# Reading the magnetisation curve of two coupled magnetic layers

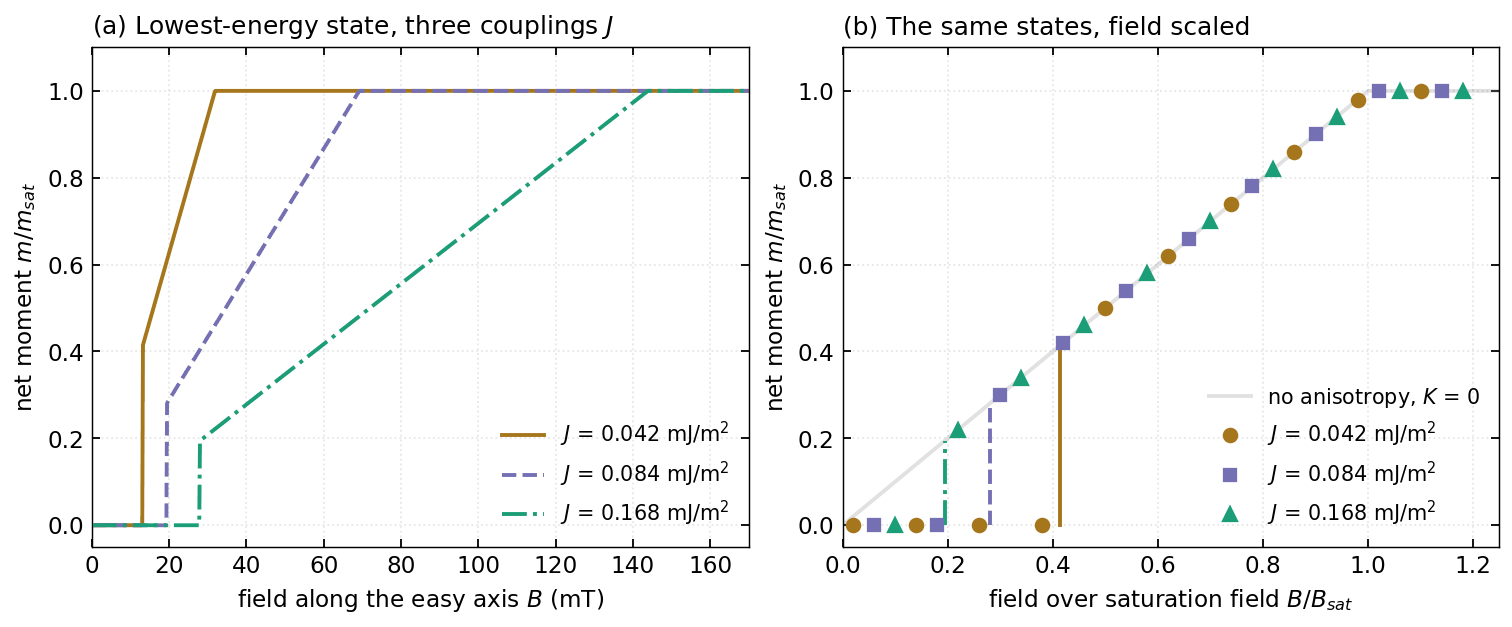

The curves come from a model of two identical magnetic layers, each magnetised uniformly. The coupling $J$ favours antiparallel moments; the anisotropy $K$ holds them to the easy axis. Each curve has a jump and a corner at saturation, and together these give the scale of both effects.

**1. Read the coupling from the corner.** In (a), find the field $B_{sat}$ where each curve reaches 1. It follows $J$ closely, so coupling sets the overall field range.

**2. Read the anisotropy from the jump.** At the jump, the moments turn away from the axis and form a canted pair. Turning them perpendicular to the axis costs anisotropy energy proportional to $B_K$, the anisotropy field. Tilting them towards the field then gains field energy, part of which is spent against the coupling. The net gain is $B^2/B_{sat}$ in the same units, so it repays the cost at

$$B_{jump}=\sqrt{B_K B_{sat}}.$$

The canted pair has $m/m_{sat}=B/B_{sat}$, so jump field times jump height equals $B_K$. For the dash-dotted curve, $28\ \text{mT}\times0.2\approx5.6$ mT. Try the dashed curve: its jump is in a different place, but the product should agree within reading error.

**3. Mark where anisotropy matters.** In (b), compare the symbols with the grey line. Left of each vertical line, anisotropy removes the entire net moment. Right of it, the symbols show no trace of anisotropy. The height of the vertical line is $\sqrt{B_K/B_{sat}}$, so a small anisotropy still controls a sizeable part of the range: a ratio of only 4% gives a jump at 20% of saturation.

**4. Recover what the scaling hides.** Anisotropy also lowers $B_{sat}$ itself, by $B_K$. With $B_K\approx5.4$ mT, the solid curve would otherwise saturate near $32+5.4\approx37$ mT, so the shift is about 15%. For the dash-dotted curve it is only about 4%.

These are lowest-energy states. In a rising field, a real stack can stay antiparallel past the drawn jump; step 2 would then overestimate $B_K$.

Cost: the run behind this took 0.73 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
